# Choosing which shells to project out

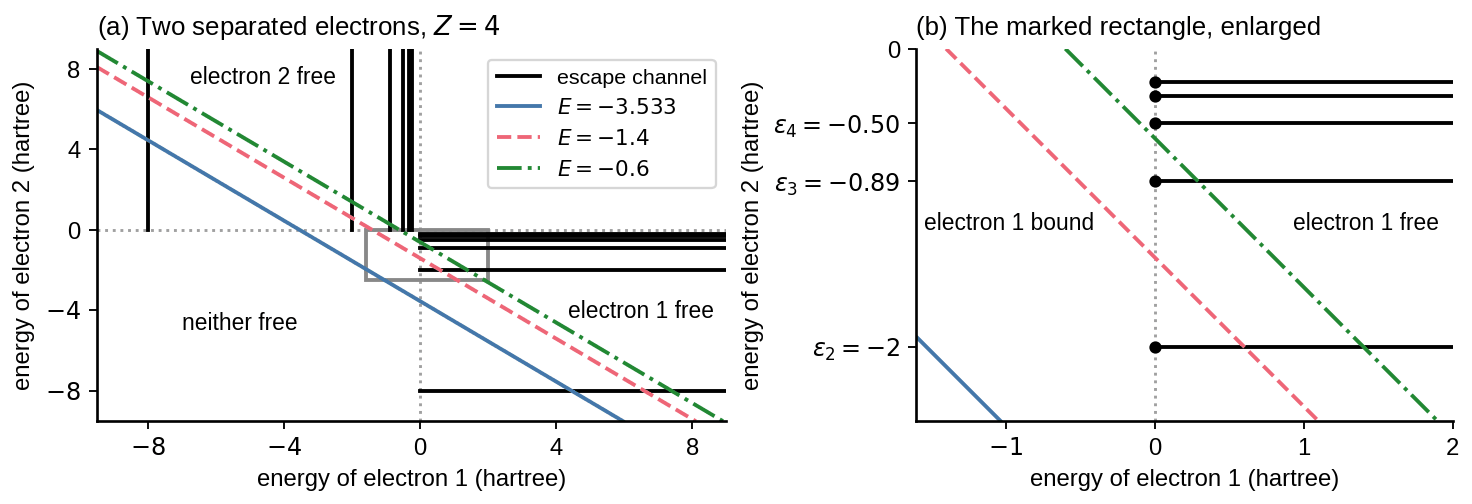

A resonance of a two-electron ion can be computed as a sharp level if the calculation forbids the configurations through which it decays. The setting to choose is $N$: orbitals with principal quantum number $n \le N$ are removed from both electrons.

The figure shows how to choose it for ¹S states of Be²⁺, treated nonrelativistically. Once the electrons are far apart, their repulsion is negligible and their energies add up to the total $E$, so each $E$ is a falling diagonal. A black line is an escape channel: one electron is free, with any positive energy, while the other stays in a level $\varepsilon_n = -8/n^2$ hartree. Decay is possible where a diagonal crosses a black line. The upper left of panel (a) repeats the lower right with the electrons exchanged, so count only one side.

The solid blue diagonal is the lowest ¹S resonance with no electron in 1s. On the lower right it has a single crossing, so $N = 1$.

Now take the dashed diagonal, $E = -1.4$ hartree, chosen as an example. In panel (b), follow it to the dotted vertical, where electron 1 would be free but at rest. Every black dot below that point belongs to an open channel. One such dot is visible, and the $n = 1$ channel lies below the frame, so $N = 2$. The crossing to the right of the dot gives the kinetic energy with which the electron leaves when the ion remains in $n = 2$.

Removing too few shells leaves a continuum at the energy of interest. Removing too many has a different cost. With both electrons confined to $n > N$, the repulsion can only raise the energy above that of two independent electrons, so no level lies below $2\varepsilon_{N+1}$. The continuum of the restricted problem begins at $\varepsilon_{N+1}$. Sharp levels must therefore be sought in the window

$$2\varepsilon_{N+1} \le E < \varepsilon_{N+1}.$$

For $N = 2$ this runs from $-1.78$ to $-0.89$ hartree. It contains the dashed energy, but the blue resonance lies far below it: removing $n = 2$ as well would delete the very configurations, chiefly 2s² and 2p², from which that state is built.

The windows for successive $N$ begin to overlap at higher energy, so more than one setting may pass this test. Take the smallest $N$ that closes every open channel, because each further shell removed takes away configurations that may belong to the resonance.

**Choose a setting.** You want to search for sharp levels near the dash-dotted energy, $E = -0.6$ hartree. Use the dots in panel (b) to select $N$, remembering the channel below the frame. Then find how far the search can extend upward before that choice fails: slide the diagonal up until it meets the next dot.